PTCR maximum and Jonker compensation in Y-doped BaTiO3

A grain boundary that traps electrons carries a potential barrier. Above the Curie point the falling permittivity raises this barrier until the traps begin to empty, and the resistance then passes through a maximum. Below the Curie point polarisation charge can cancel the trapped charge and remove the barrier. I derive both statements from one charge balance and then let the oxygen pressure of an anneal set the number of traps.

1. Premises and conventions

The boundary is the plane x = 0 between two equal n-type grains. All quantities vary along x alone, and the grains are thicker than the depleted layers.

e > 0 is the elementary charge, k is Boltzmann's constant, and T is the temperature. The donor density Nd is uniform, and every donor is ionised.

EF is the depth of the Fermi level below the conduction band edge in the neutral grain. Es is the depth of the boundary states below the band edge at the boundary. Both are positive, and Es does not depend on T.

There are Ns0 boundary states per area, of which Ns are filled. A state is neutral when empty and carries −e when filled. I give the two conditions equal degeneracy.

The free electrons obey Boltzmann statistics, Nd = Nc exp(−EF/kT), with Nc independent of T and Nc > Nd. Hence

EF = kT L, with L = ln(Nc/Nd) > 0. (1)

The permittivity ε is the same on both sides and independent of field. Above the transition temperature Tc it follows the Curie–Weiss law ε = ε0 C/(T − θ), with 0 < θ < Tc.

R denotes the small-signal resistance of the boundary alone. I take R = R1 exp(eφ0/kT), where eφ0 is the barrier height for electrons and R1 is constant.

2. The barrier from the charge

Let eφ(x) be the rise of the band edge above its level in the neutral grain. The electrostatic potential is then −φ. In the depletion approximation the charge density is eNd for 0 < |x| < w and zero beyond, so Poisson's equation reads

φ'' = eNd/ε for 0 < |x| < w. (2)

At |x| = w both φ and φ' vanish, because the neutral grain has no field. Two integrations give

φ(x) = eNd (w − |x|)²/(2ε), φ0 = eNd w²/(2ε). (3)

Let −Q be the net sheet charge at the boundary, with Q ≥ 0. The two depleted layers must balance it, so 2eNd w = Q. Putting w = Q/(2eNd) into (3) gives

φ0 = Q²/(8 ε e Nd). (4)

Above Tc there is no spontaneous polarisation, and Q = eNs. With the filled fraction f = Ns/Ns0 and the Curie–Weiss law, (4) becomes

eφ0 = A f² (T − θ), A = e² Ns0²/(8 ε0 C Nd). (5)

A is an energy per kelvin.

3. The filling of the states

The band edge at the boundary lies EF + eφ0 above the Fermi level. A boundary state lies Es below that edge, hence EF + eφ0 − Es above the Fermi level. Measured in kT this is

z = (EF + eφ0 − Es)/kT. (6)

The statistical weights of the empty and the filled state are 1 and exp(−z). The filled fraction is therefore exp(−z)/(1 + exp(−z)), or

Ns = Ns0/(1 + exp[(EF + eφ0 − Es)/kT]). (7)

Solving (7) for the barrier gives

eφ0 = Es − EF + kT ln(Ns0/Ns − 1). (8)

This is the pinning relation. As long as the states are partly filled, the barrier differs from Es − EF by kT times a logarithm, and at half filling it equals Es − EF.

Equations (5) and (8) must hold together. I write y = eφ0/kT and α = A/k, so that

y = α f² (1 − θ/T), f = 1/(1 + e^z), z = y + L − Es/kT. (9)

At fixed T > θ the left side of the first equation rises with y from zero without bound. The right side is positive at y = 0 and falls as y grows, because f falls. There is exactly one solution y(T), and it is positive.

The solution can also be written as a curve with f as parameter. Equating (5) to (8) and using (1) gives an equation linear in T:

T = (Es + Aθf²)/(A f² + kL − k ln(1/f − 1)). (10)

4. The resistance maximum

Since ln R = ln R1 + y, the extrema of R are those of y. Let u = 1 − f be the empty fraction. From (9), with a prime now meaning d/dT,

f' = −f u z', z' = y' + Es/(kT²). (11)

The logarithmic derivative of the first equation in (9) is

y'/y = 2f'/f + θ/[T(T − θ)]. (12)

I insert (11) and collect the terms in y':

y' (1 + 2yu) = y { θ/[T(T − θ)] − 2u Es/(kT²) }. (13)

The first term in the braces is the drive from the falling permittivity. The second is the loss of charge from the emptying states. They balance when u equals

um(T) = kTθ/[2Es (T − θ)]. (14)

With this definition (13) takes the form

y' = (2yEs/kT²) (um − u)/(1 + 2yu). (15)

R rises while u < um and falls when u > um.

I still have to show that the balance occurs once and gives a maximum. The derivative of T/(T − θ) is −θ/(T − θ)², so um falls with T. For u, I add Es/(kT²) to y' from (13) and find

z' = { yθ/[T(T − θ)] + Es/(kT²) }/(1 + 2yu) > 0. (16)

Thus u = 1/(1 + e^(−z)) rises with T. A rising and a falling curve cross at most once.

They do cross if kθ < Es. As T approaches θ from above, um grows without bound while u stays below 1. In the mathematical limit of large T, um tends to kθ/(2Es) < 1/2. In the same limit z tends to a value above L > 0, so u tends to a value above 1/2. Hence the equations have one extremum above θ, and by (15) it is a maximum. It is the PTCR maximum if its temperature Tm lies above Tc, where the Curie–Weiss premise applies.

Setting f = 1 − um in (5) and (8) leaves one equation for Tm:

A (1 − um)² (Tm − θ) = Es − kTm L + kTm ln[um/(1 − um)], (17)

with um taken at Tm.

5. The falling branch

From (8) and (1), the resistance is

R = R1 (Nd/Nc) (Ns0/Ns − 1) exp(Es/kT). (18)

The exponential carries the energy Es, but the bracket in front of it rises with T because the states empty. The local activation energy Ea = d ln R/d(1/kT) equals −kT² y', and (15) gives

Ea = Es · 2y(u − um)/(1 + 2yu). (19)

Ea is zero at the maximum and positive above it. It stays below Es, since 2y(u − um) < 1 + 2yu. It approaches Es when both um/u ≪ 1 and 2yu ≫ 1. The law R ∝ exp(Es/kT) is therefore the limiting form of the falling branch, and a slope read from that branch gives a lower bound on Es.

6. Compensation below Tc

Below Tc each grain has a spontaneous polarisation. Let P1 and P2 be its components along +x in the left and the right grain, each uniform near the boundary. I define

ΔPn = P1 − P2. (20)

This is the bound sheet charge at the boundary, positive where the polarisations point towards each other.

In the neutral interiors the field is zero, so the normal displacement is P1 on the left and P2 on the right. By Gauss's law its increase from left to right equals the free charge per area:

P2 − P1 = 2eNd w − eNs. (21)

It follows that 2eNd w = eNs − ΔPn. The charge that has to be screened by depletion is

Q = eNs − ΔPn, (22)

and (4) gives

φ0 = (eNs − ΔPn)²/(8 ε e Nd), for ΔPn ≤ eNs. (23)

Here ε is the permittivity for small changes of field about the polarised state.

Ns still depends on φ0 through (7). Taking the root of (23), I write the condition as

√(8 ε e Nd φ0) = eNs(φ0) − ΔPn. (24)

The left side rises from zero, and the right side falls with φ0. A solution exists if ΔPn ≤ eNs(0), and it is then unique. Raising ΔPn lowers the right side and hence the barrier. The barrier vanishes at

ΔPn = eNs(0) = eNs0/[1 + (Nc/Nd) exp(−Es/kT)]. (25)

For (Nc/Nd) exp(−Es/kT) ≪ 1 this threshold is eNs0. This is the Jonker compensation: polarisation charge takes over the task of the depleted donors.

A patch with negative ΔPn has a larger Q and a higher barrier. Let half of the boundary area carry +ΔPn and half −ΔPn, with barriers y₊ < y₋ in units of kT. Each patch is taken wide enough for the one-dimensional result. The patches conduct in parallel, so

R1/R = ½ [exp(−y₊) + exp(−y₋)]. (26)

The second term lies between zero and the first. Therefore

exp(y₊) < R/R1 < 2 exp(y₊). (27)

The compensated half fixes the cold resistance to within a factor of two.

7. The oxygen pressure of the anneal

I model the acceptor states as boundary sites that have taken up one oxygen atom. There are S such sites per area. They fill independently by the reaction ½ O2 + empty site ⇌ filled site, at one annealing temperature for all samples. The gas is ideal, and cooling freezes the number of filled sites. The anneal leaves Nd unchanged.

The law of mass action says that Ns0/[(S − Ns0)√p] is a constant. If half of the sites are filled at the pressure ph, this constant is 1/√ph. Solving for Ns0 gives

Ns0 = S r/(1 + r), r = √(p/ph). (28)

A higher pressure gives a larger Ns0 and by (5) a larger A. This raises the right side of the first equation in (9) at every y, so y(T) rises at every T. The maximum of y rises with it. Since z contains y, the empty fraction u also rises at every T, and it meets the unchanged curve um(T) at a lower temperature. Stronger oxidation thus makes the maximum higher and moves it down in temperature.

The same step raises the threshold eNs0 for compensation. With the states filled, the condition eNs0 = ΔPn and (28) give the highest pressure at which the +ΔPn patches lose their barrier completely:

p* = ph [ΔPn/(eS − ΔPn)]², for ΔPn < eS. (29)

Above p* a further increase of pressure raises the cold barrier as well as the maximum.

8. Numerical illustration

I take BaTiO3 in which a fraction 0.001 of the Ba sites holds Y, each Y giving one ionised donor. Three samples are annealed at oxygen pressures of 0.1, 0.3 and 1 atm.

The compiled lattice constants of the tetragonal perovskite at 300 K are a = 3.994 Å and c = 4.034 Å (listed by Wikipedia). I hold the cell volume a²c fixed at all temperatures. The donor density is then Nd = 1.55 × 10¹⁹ cm⁻³.

For the band I assume 2 states per cell within an energy range much smaller than kT, so that Nc = 3.11 × 10²² cm⁻³ and L = 7.60.

The remaining parameters are assumed values of the model:

Es = 0.8 eV
C = 1.5 × 10⁵ K
θ = 383 K
Tc = 393 K
S = 5 × 10¹⁴ cm⁻²
ph = 1 atm
ΔPn = ±0.18 C/m² on equal halves of the boundary at 300 K
ε/ε0 = 2000 at 300 K
grain size 5000 nm

Equation (28) gives the density of states and the compensation threshold:

p = 0.1 atm: Ns0 = 1.20 × 10¹⁴ cm⁻², eNs0 = 0.192 C/m²
p = 0.3 atm: Ns0 = 1.77 × 10¹⁴ cm⁻², eNs0 = 0.283 C/m²
p = 1 atm: Ns0 = 2.50 × 10¹⁴ cm⁻², eNs0 = 0.401 C/m²

The widest depleted layer belongs to the −ΔPn patches of the last sample. With all states filled it would reach 117 nm on each side, and two such layers fit into a grain.

Solving (17) for each sample gives the maximum:

p = 0.1 atm: Tm = 597 K, eφ0 = 0.266 eV, R/R1 = 175
p = 0.3 atm: Tm = 519 K, eφ0 = 0.350 eV, R/R1 = 2520
p = 1 atm: Tm = 469 K, eφ0 = 0.410 eV, R/R1 = 2.53 × 10⁴

All three maxima lie above Tc. They grow and move down in temperature as the pressure rises, as derived in section 7.

For the sample annealed at 1 atm I also evaluate the falling branch at 600 K. The empty fraction is 0.451, and (19) gives Ea = 0.611 eV, below the assumed Es of 0.8 eV.

At 300 K all three samples have eNs0 > ΔPn. In the +ΔPn patches the states are filled to better than one part in a million, so I put Ns = Ns0 in (23):

p = 0.1 atm: eφ0 = 0.440 meV, exp(y₊) = 1.02
p = 0.3 atm: eφ0 = 30.4 meV, exp(y₊) = 3.24
p = 1 atm: eφ0 = 138 meV, exp(y₊) = 207

Without polarisation charge, but with the same permittivity, the last sample would have a barrier of 452 meV at this temperature. Complete compensation requires p ≤ p* = 0.0840 atm by (29).

The lift of the resistance from 300 K to the maximum is exp(y) at Tm divided by the cold ratio R/R1. By (27) it lies between J/2 and J, where J = exp[y(Tm) − y₊]:

p = 0.1 atm: J = 172
p = 0.3 atm: J = 779
p = 1 atm: J = 122

Even the lower bound J/2 for 0.3 atm exceeds the upper bounds J for the other two samples. In this model the intermediate anneal gives the largest lift of the three: the weakest oxidation leaves the maximum low, and the strongest leaves too much trapped charge uncompensated in the cold state.

How does the lift depend on the oxygen pressure between these three anneals? The figure shows R/R1 at the maximum, exp(y₊) at 300 K and their quotient J against p, with ΔPn = ±0.18 C/m², ε/ε0 = 2000 in the cold state and all other parameters as listed above. Both resistance ratios rise with pressure, but J passes through a maximum, beyond which the cold ratio grows by a larger factor than the ratio at Tm.

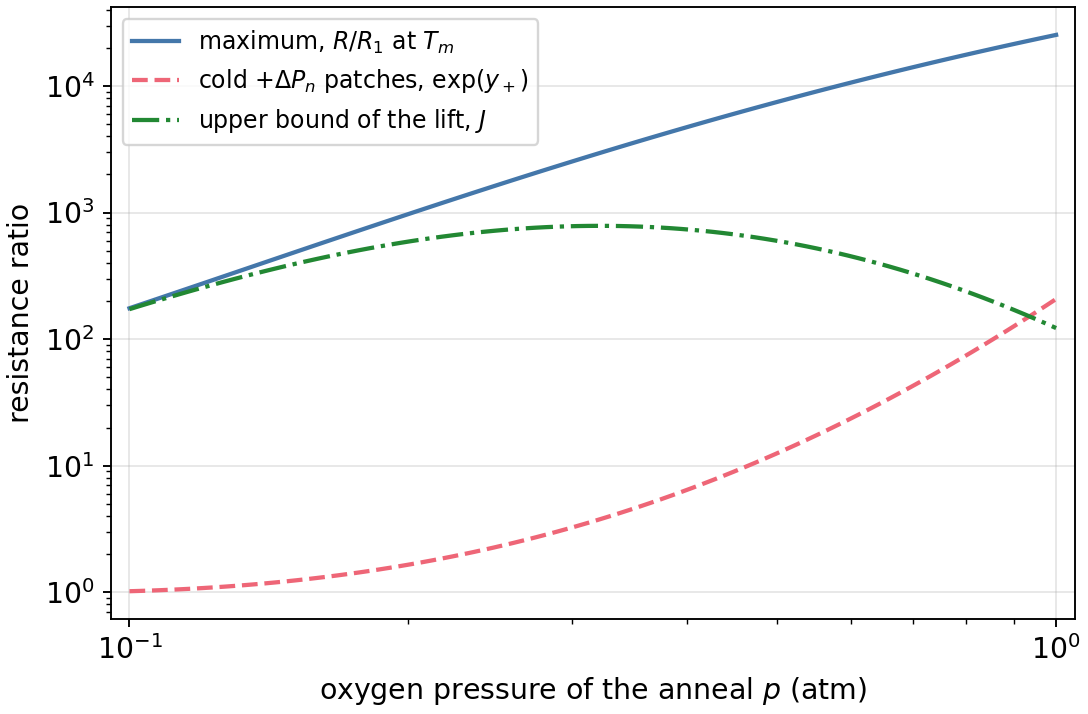

